# The electrostatic barrier between an abrasive and an unlike film: a two-mode model

Two surfaces held at potentials of the same sign but of different magnitude repel across a wide gap of electrolyte and attract across a narrow one. For a sphere and a flat film at small fixed potentials $\psi_1$ and $\psi_2$, in the Derjaguin limit, the double-layer force changes sign at the gap $h_*$ given by

$$
\kappa h_*=\ln\frac{\psi_1^2+\psi_2^2}{2\psi_1\psi_2},\tag{1}
$$

where $\kappa^{-1}$ is the Debye length. The interaction energy has its maximum there, and this maximum is the electrostatic barrier. We obtain Eq. (1) from a model with two modes, one repulsive and one attractive, evaluate it for a model abrasive, and then show that the two modes contain the whole linear problem.

## Premises and conventions

A sphere of radius $R$ (surface 1) stands for a silica abrasive, and a flat film (surface 2) for the tantalum oxide surface being polished. Their distance of closest approach is $h$. The model has five premises.

1. The liquid is a continuum of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ at temperature $T$. It contains point ions of charge $Z_iq$, where $q$ is the elementary charge, in equilibrium with a neutral bulk of number densities $n_i$.
2. The potential $\psi$ is measured from the bulk, and the Poisson–Boltzmann equation is taken to first order in $Z_iq\psi/k_BT$.
3. Each surface exchanges charge with a reservoir that keeps its potential uniform and independent of $h$. There is no field inside the solids.
4. The sphere is treated in the Derjaguin limit, $\kappa R\gg1$ and $h\ll R$, in which each element of the gap acts as a piece of a planar gap.
5. The interaction is that of the double layers, with no other force added.

In SI units, premises 1 and 2 give

$$
\nabla^2\psi=\kappa^2\psi,\qquad \kappa^2=\frac{q^2}{\varepsilon k_BT}\sum_i n_iZ_i^2 .\tag{2}
$$

Repulsive forces and pressures are counted positive, and interaction energies vanish at infinite separation. We write $x=\kappa h$ for the reduced gap. The interaction is symmetric under exchange of the two potentials, so we take $|\psi_1|>|\psi_2|$. For potentials of the same sign the ratio $\rho=\psi_1/\psi_2$ then exceeds 1.

## The planar gap in two modes

### Free energy at fixed potentials

Let surface 1 lie at $z=0$ and surface 2 at $z=h$, and let a prime denote $d/dz$. Gauss's law gives the surface charge densities $\sigma_1=-\varepsilon\psi'(0)$ and $\sigma_2=\varepsilon\psi'(h)$.

Because the charges are linear in the potentials, the reversible work of charging the two double layers from zero is $\tfrac12(\sigma_1\psi_1+\sigma_2\psi_2)$ per unit area. The reservoirs deliver this charge at fixed potential and lose the free energy $\sigma_1\psi_1+\sigma_2\psi_2$. The free energy per unit area of gap and reservoirs together is therefore

$$
g=-\tfrac12(\sigma_1\psi_1+\sigma_2\psi_2)=-\tfrac12\langle\psi,\psi\rangle,
\qquad
\langle u,v\rangle\equiv\varepsilon\int_0^h\left(u'v'+\kappa^2uv\right)dz .\tag{3}
$$

The second form follows from an integration by parts with Eq. (2).

### The modes and their capacitances

Two independent boundary values require at least two basis functions. We choose the solutions of Eq. (2) that are even and odd about the midplane:

$$
u_+(z)=\frac{\cosh\kappa(z-h/2)}{\cosh(x/2)},\qquad
u_-(z)=\frac{\sinh\kappa(h/2-z)}{\sinh(x/2)} .\tag{4}
$$

The even mode equals 1 on both walls. The odd mode equals $+1$ on surface 1 and $-1$ on surface 2. The boundary values fix both amplitudes:

$$
\psi=a\,u_++b\,u_-,\qquad a=\frac{\psi_1+\psi_2}{2},\qquad b=\frac{\psi_1-\psi_2}{2}.\tag{5}
$$

Thus $a$ is the mean potential and $b$ measures how unlike the surfaces are. The same profile can be written $[\psi_1\sinh\kappa(h-z)+\psi_2\sinh\kappa z]/\sinh x$. Since $\sinh\alpha+\sinh\beta\le\sinh(\alpha+\beta)$ for non-negative arguments, $|\psi|\le|\psi_1|$ throughout the gap. Potentials that are small on the walls are small between them, at every separation.

Differentiating Eq. (5) at the walls gives

$$
\sigma_1=C_+a+C_-b,\qquad \sigma_2=C_+a-C_-b,\tag{6}
$$

$$
C_+=\varepsilon\kappa\tanh\frac x2,\qquad C_-=\varepsilon\kappa\coth\frac x2 .\tag{7}
$$

The quantities $C_\pm$ are the eigenvalues of the $2\times2$ capacitance matrix that maps $(\psi_1,\psi_2)$ onto $(\sigma_1,\sigma_2)$. At large separation both tend to $\varepsilon\kappa$, the capacitance per unit area of an isolated double layer. As the gap closes, $C_+$ falls to zero, while $C_-$ grows as $2\varepsilon/h$.

By parity $\langle u_+,u_-\rangle=0$, and integration by parts gives $\langle u_\pm,u_\pm\rangle=2C_\pm$. The free energy is then a sum over the modes, $g=-C_+a^2-C_-b^2$. Subtracting its value at infinite separation leaves the interaction energy per unit area,

$$
W(h)=(\varepsilon\kappa-C_+)\,a^2+(\varepsilon\kappa-C_-)\,b^2
=2\varepsilon\kappa\left[\frac{a^2}{e^x+1}-\frac{b^2}{e^x-1}\right].\tag{8}
$$

The even term is positive and the odd term negative at every gap. Neither mode alone can produce a change of sign, so two modes are the smallest number that can. At large $x$ the two terms decay at the same rate, and the even one wins if $a^2>b^2$, which is the condition $\psi_1\psi_2>0$. At small $x$ the even term stays finite and the odd term diverges, so the odd one wins whenever $b\neq0$.

### Pressure and charge reversal

The pressure between the planes is

$$
P=-\frac{dW}{dh}=\frac{\varepsilon\kappa^2}{2}\left[\frac{a^2}{\cosh^2(x/2)}-\frac{b^2}{\sinh^2(x/2)}\right].\tag{9}
$$

This equals $\tfrac12\varepsilon(\kappa^2\psi^2-\psi'^2)$, the excess osmotic pressure less the Maxwell tension. At the midplane the even mode has no field and the odd mode has no potential. The first term of Eq. (9) is thus the osmotic pressure at the midplane, and the second is the electric pull across it.

Define the mismatch

$$
t=\frac ba=\frac{\rho-1}{\rho+1},\qquad 0<t<1 .
$$

By Eq. (6), the charge on the surface of weaker potential vanishes at a reduced gap $x_\sigma$, and by Eq. (9) the pressure vanishes at a reduced gap $x_P$, where

$$
\tanh\frac{x_\sigma}{2}=\sqrt t\iff\cosh x_\sigma=\rho,
\qquad
\tanh\frac{x_P}{2}=t\iff x_P=\ln\rho .\tag{10}
$$

For $x<x_\sigma$ the two surfaces carry charges of opposite sign, although their potentials have the same sign. For $x<x_P$ the planes attract.

## The sphere and the film

### Position of the barrier

At a distance $r$ from the axis the local gap in the Derjaguin limit is $H=h+r^2/2R$, so that the element of area is $2\pi r\,dr=2\pi R\,dH$. The interaction energy and the force are

$$
U(h)=2\pi R\int_h^\infty W(H)\,dH,\qquad F(h)=-\frac{dU}{dh}=2\pi R\,W(h).\tag{11}
$$

The force on the sphere vanishes where the planar *energy* vanishes. With Eq. (8) it splits into an even part $F_+$ and an odd part $F_-$:

$$
F=F_++F_-,\qquad
F_+=\frac{4\pi\varepsilon R\kappa\,a^2}{e^x+1},\qquad
F_-=-\frac{4\pi\varepsilon R\kappa\,b^2}{e^x-1}.\tag{12}
$$

The two parts cancel when $(e^x-1)/(e^x+1)=b^2/a^2$, that is, at the reduced gap $x_*=\kappa h_*$ for which

$$
\tanh\frac{x_*}{2}=t^2\iff e^{x_*}=\frac{a^2+b^2}{a^2-b^2}.\tag{13}
$$

Since $a^2+b^2=\tfrac12(\psi_1^2+\psi_2^2)$ and $a^2-b^2=\psi_1\psi_2$, Eq. (13) is Eq. (1).

To read off the sign on either side, put the two parts over a common denominator:

$$
F=2\pi\varepsilon R\kappa\;\frac{2\psi_1\psi_2\,e^{x}-(\psi_1^2+\psi_2^2)}{e^{2x}-1}.\tag{14}
$$

For $\psi_1\psi_2>0$ the numerator increases monotonically with $x$. The force is repulsive for $h>h_*$ and attractive for $h<h_*$, and $U$ has a single maximum at $h_*$. For equal potentials $h_*=0$, and the force is repulsive at every gap. For $\psi_1\psi_2\le0$ the numerator is negative at every gap, and there is no barrier.

### Three characteristic gaps

Equations (10) and (13) set $\tanh(x/2)$ equal to $t^{1/2}$, $t$ and $t^2$ in turn. Because $0<t<1$,

$$
x_\sigma>x_P>x_* .
$$

As the sphere approaches, the charge of the weaker surface first reverses on the axis, then the pressure on the axis turns attractive, and last the total force turns attractive. The last two gaps are related by

$$
x_*=\ln\cosh x_P,\qquad x_P-x_*=\ln\frac{2\rho^2}{\rho^2+1}.\tag{15}
$$

For nearly equal potentials $x_*\simeq\tfrac12(\ln\rho)^2$, so the barrier leaves contact quadratically in the mismatch. For large $\rho$, $x_*\simeq\ln(\rho/2)$. The difference $x_P-x_*$ lies between 0 and $\ln2$.

Equations (9) and (11) give $dF/dh=-2\pi RP$, so the repulsion is greatest at $h_P=x_P/\kappa$. Inserting $e^x=\rho$ in Eq. (14) yields

$$
F_{\max}=2\pi\varepsilon R\kappa\,\psi_2^2 .\tag{16}
$$

A steady load larger than $F_{\max}$ pushes the sphere across the barrier. This threshold is set by the weaker potential and is independent of the stronger one.

The same result explains why $h_*$ is smaller than $h_P$. With the sphere at $h_*$, the local gap is less than $h_P$ within a disc of radius $r_P=\sqrt{2R(h_P-h_*)}$, and the pressure there is attractive. The ring outside the disc repels with the force $2\pi R\int_{h_P}^\infty P\,dH=F_{\max}$. The barrier is the position at which the disc has grown enough to pull with the opposite force, $-F_{\max}$.

### Height of the barrier

Integrating Eq. (8) as prescribed by Eq. (11) gives

$$
U(h)=4\pi\varepsilon R\left[a^2\ln\left(1+e^{-x}\right)+b^2\ln\left(1-e^{-x}\right)\right].\tag{17}
$$

At the barrier, Eq. (13) gives $1+e^{-x_*}=2a^2/(a^2+b^2)$ and $1-e^{-x_*}=2b^2/(a^2+b^2)$. Hence

$$
U_*=4\pi\varepsilon R\left[a^2\ln\frac{2a^2}{a^2+b^2}+b^2\ln\frac{2b^2}{a^2+b^2}\right].\tag{18}
$$

The height is proportional to $R$ and independent of $\kappa$, whereas the position is proportional to $\kappa^{-1}$ and independent of $R$. In units of $4\pi\varepsilon R\psi_2^2$ the height tends to $\ln2$ as $\rho\to1$ and to 1 as $\rho\to\infty$.

### The two terms that fix the position

Write $y=e^{-x}$ and $S=\psi_1^2+\psi_2^2$. Expanding the denominator of Eq. (14) gives

$$
F=2\pi\varepsilon R\kappa\left(2\psi_1\psi_2\,y-Sy^2\right)\left(1+y^2+y^4+\cdots\right).\tag{19}
$$

Each factor $y$ is the attenuation of a potential that crosses the gap once. The term $2\psi_1\psi_2y$ is the overlap of the two undisturbed double layers, and it has no zero. The term $-Sy^2$ describes a round trip. To keep its own potential fixed, each wall must cancel the potential arriving from the other, and the cancelling contribution returns to its source with the opposite sign.

Further round trips multiply both terms by the same positive series. A force truncated after $y^2$ therefore has its zero at the same place, $y_*=2\psi_1\psi_2/S$, as the full force.

The truncation does change the height. The truncated energy is $\pi\varepsilon R(4\psi_1\psi_2y-Sy^2)$, with maximum $U_*^{(2)}=4\pi\varepsilon R\,\psi_1^2\psi_2^2/S$. Integrating Eq. (19) term by term and setting $y=y_*$ gives

$$
\frac{U_*}{U_*^{(2)}}=\sum_{n=1}^\infty\frac{y_*^{\,2n-2}}{n(2n-1)}=1+\frac{y_*^2}{6}+\frac{y_*^4}{15}+\cdots .\tag{20}
$$

This ratio rises from 1 for very unlike potentials ($y_*\to0$) to $2\ln2$ for equal ones ($y_*\to1$).

## A model abrasive and film in numbers

Take a sphere of radius 100 nm in a 1:1 electrolyte of concentration 10 mol/m³ at 300 K. We assume a relative permittivity of 80, a potential $\psi_1$ of −15 mV on the abrasive and a potential $\psi_2$ of −5 mV on the film. These three values are assumed parameters, and the results belong to the model and not to silica or tantalum oxide as materials.

Equation (2) gives a Debye length of 3.08 nm, so that $\kappa R$ is 32.5. The largest reduced potential, $\phi=q|\psi_1|/k_BT$, is 0.58. For this salt the Boltzmann charge density is proportional to $\sinh(q\psi/k_BT)$. Evaluated on the model's profile, it exceeds its linearised form by at most the fraction $\sinh\phi/\phi-1$, which is 5.7 %.

The mode amplitudes $a$ and $b$ are −10 mV and −5 mV. Thus $\rho=3$ and $t=1/2$, and the three gaps follow from

$$
\cosh x_\sigma=3,\qquad x_P=\ln3,\qquad x_*=\ln\tfrac53 .
$$

The table lists the film charge on the axis from Eq. (6), the forces from Eq. (12) and the energy from Eq. (17).

| $x$ | $h$ (nm) | $\sigma_2$ (mC/m²) | $F_+$ (pN) | $F_-$ (pN) | $F$ (pN) | $U/k_BT$ |
|---|---|---|---|---|---|---|
| 3 | 9.24 | -0.81 | 1.37 | -0.38 | 0.99 | 0.77 |
| $x_\sigma$ | 5.43 | 0 | 4.23 | -1.50 | 2.74 | 2.39 |
| $x_P$ | 3.38 | 1.15 | 7.22 | -3.61 | 3.61 | 4.00 |
| $x_*$ | 1.57 | 4.02 | 10.84 | -10.84 | 0 | 5.18 |
| 1/4 | 0.770 | 8.96 | 12.65 | -25.43 | -12.78 | 4.27 |

The barrier stands at a gap of 1.57 nm, where $h_*/R$ is 0.016, and its height is 5.18 $k_BT$. The film, which carries −1.15 mC/m² when isolated, is positively charged on the axis at this gap. The attractive disc has a radius of 19.0 nm and pulls with a force of 3.61 pN, which the surrounding ring balances. The two-term truncation gives the same position and a height of 4.84 $k_BT$.

At unchanged potentials, a fourfold increase of the salt concentration doubles $\kappa$. It halves $h_*$, doubles $F_{\max}$ and leaves $U_*$ as it was.

The total force crosses zero at $h_*$ = 1.57 nm, where the attraction of the odd mode, which diverges at contact, overtakes the bounded repulsion of the even mode. The figure shows $F$ and its parts $F_\pm$ from Eq. (12) against the gap, for $R$ = 100 nm, $\psi_1$ = −15 mV and $\psi_2$ = −5 mV at the original concentration of 10 mol/m³. Outside the barrier the net repulsion rises to $F_{\max}$ = 3.61 pN at $h_P$ = 3.38 nm and then decays.

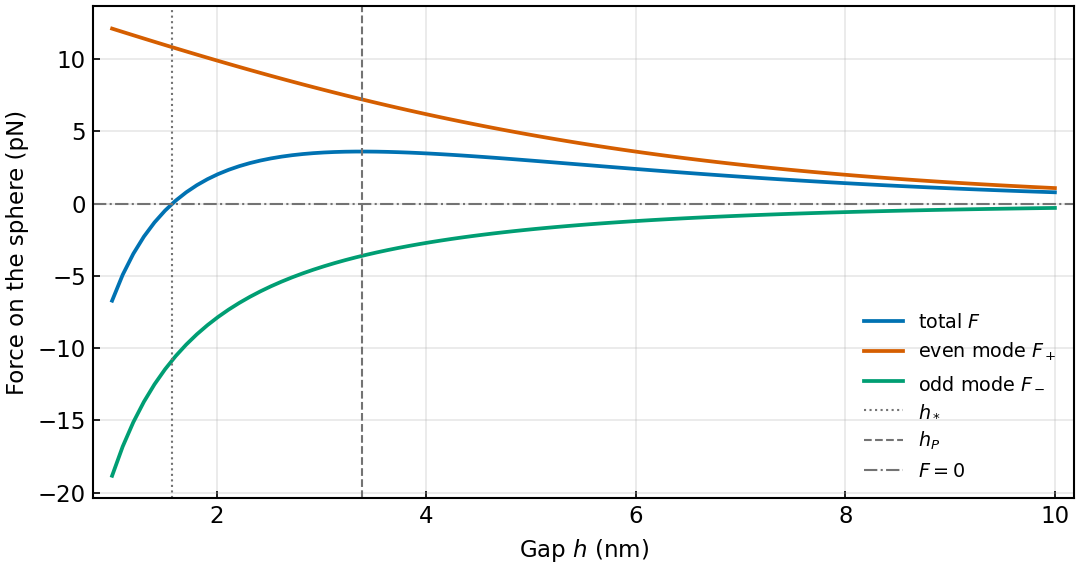

The next table keeps the abrasive and the electrolyte fixed and varies the potential of the model film.

| $\rho$ | $\psi_2$ (mV) | $\kappa h_*$ | $h_*$ (nm) | $h_P$ (nm) | $U_*/k_BT$ | $U_*/U_*^{(2)}$ |
|---|---|---|---|---|---|---|
| 2 | −7.50 | 0.223 | 0.687 | 2.14 | 11.1 | 1.150 |
| 3 | −5 | 0.511 | 1.57 | 3.38 | 5.18 | 1.071 |
| 5 | −3 | 0.956 | 2.94 | 4.96 | 1.91 | 1.026 |
| 10 | −1.50 | 1.62 | 4.99 | 7.09 | 0.482 | 1.007 |

As the film potential weakens, the barrier moves outward and becomes lower.

## Comparison with the general statement

### Arbitrary profiles across the gap

Equation (1) refers to the full solution of Eq. (2), with no restriction to a basis. Any smooth profile with the prescribed wall potentials can be written $\psi=au_++bu_-+\chi$, where $\chi$ vanishes on both walls. Integration by parts gives

$$
\langle u_\pm,\chi\rangle=\varepsilon\left[u_\pm'\chi\right]_0^h-\varepsilon\int_0^h\left(u_\pm''-\kappa^2u_\pm\right)\chi\,dz=0,
$$

and therefore

$$
\langle\psi,\psi\rangle=2C_+a^2+2C_-b^2+\langle\chi,\chi\rangle .\tag{21}
$$

The planar form of Eq. (2) is the Euler–Lagrange equation of $\langle\psi,\psi\rangle$ at fixed wall potentials. The last term of Eq. (21) is positive unless $\chi=0$, so the unique stationary profile is the minimum at $\chi=0$. The two-mode model is thus the exact solution of the linear planar problem, and Eq. (13) is the general result under premises 1 to 5. The composition of the electrolyte enters its position through $\kappa$ and the two prescribed potentials.

### A basis that is not adapted to the problem

An independent calculation starts from the straight line $\ell=a+b(1-2z/h)$ and adds the $N$ functions $s_n=\sin(n\pi z/h)$, $n=1,\dots,N$, with free coefficients. The sines are mutually orthogonal in the product of Eq. (3), and

$$
\langle\ell,\ell\rangle=\varepsilon\kappa\left[xa^2+\left(\frac4x+\frac x3\right)b^2\right],\qquad
\langle s_n,s_n\rangle=\varepsilon\kappa\,\frac{n^2\pi^2+x^2}{2x}.
$$

The overlap $\langle\ell,s_n\rangle$ is $2\varepsilon\kappa xa/(n\pi)$ for odd $n$ and $2\varepsilon\kappa xb/(n\pi)$ for even $n$. Minimising over the coefficient of $s_n$ lowers $\langle\psi,\psi\rangle$ by $\langle\ell,s_n\rangle^2/\langle s_n,s_n\rangle$. The resulting capacitances are

$$
\frac{C_+^{(N)}}{\varepsilon\kappa}=\frac x2-\sum_{n\ \mathrm{odd}}^{N}d_n,\qquad
\frac{C_-^{(N)}}{\varepsilon\kappa}=\frac2x+\frac x6-\sum_{n\ \mathrm{even}}^{N}d_n,\qquad
d_n=\frac{4x^3}{n^2\pi^2\left(n^2\pi^2+x^2\right)}.\tag{22}
$$

Inserting them in the first form of Eq. (8) gives an estimate $W_N$. Equation (21) implies $C_\pm^{(N)}\ge C_\pm$, so that $W_N\le W$, and the smallest zero $x_N$ of $W_N$ cannot lie below $x_*$. For $\rho=3$ the zeros are as follows.

| Basis | Zero of the force | Excess over $x_*$ |
|---|---|---|
| line, $N=0$ | 0.514875 | 0.0040 |
| line and sines, $N=2$ | 0.510888 | 6.2 × 10⁻⁵ |
| line and sines, $N=4$ | 0.510836 | 1.0 × 10⁻⁵ |
| line and sines, $N=8$ | 0.510827 | 1.4 × 10⁻⁶ |
| two modes $u_\pm$ | 0.510826 | 0 |

The enlarged basis approaches from above the value that the two modes give in closed form.

### Shape of the abrasive

Let the tip facing the film have principal radii of curvature $R_1$ and $R_2$, both large compared with $\kappa^{-1}$ and $h$. The region in which the local gap is less than $H$ is an ellipse of area $2\pi\sqrt{R_1R_2}\,(H-h)$. Equation (11) then holds with $R$ replaced by $\sqrt{R_1R_2}$, which rescales $F$ and $U$ and leaves $h_*$ unchanged.

For a flat facet of area $A$ parallel to the film, the facet's contribution to the force is $AP$. It changes sign at $\kappa h=\ln\rho$, by Eq. (10). Equation (1) therefore belongs to a gap that opens quadratically about the point of closest approach.

### The role of the fixed potentials

Replace premise 3 by the condition that each surface keeps the charge it has in isolation, $\sigma_i=\varepsilon\kappa\psi_i$, where $\psi_i$ now denotes the potential at infinite separation. No reservoir does work, and the free energy is the charging work $(\varepsilon\kappa)^2(a^2/C_++b^2/C_-)$. Subtracting its limit at large gap gives

$$
W_\sigma=2\varepsilon\kappa\left[\frac{a^2}{e^x-1}-\frac{b^2}{e^x+1}\right]
=\varepsilon\kappa\,\frac{2\psi_1\psi_2\,e^x+\psi_1^2+\psi_2^2}{e^{2x}-1}.\tag{23}
$$

The two denominators of Eq. (8) have changed places, and the term that diverges at contact is now the repulsive one. For $\psi_1\psi_2>0$, the force $2\pi RW_\sigma$ of this linear model is repulsive at every gap. The maximum at $h_*$ in Eq. (1) is thus a consequence of the exchange of charge that holds the two unequal potentials fixed and reverses the charge of the weaker surface.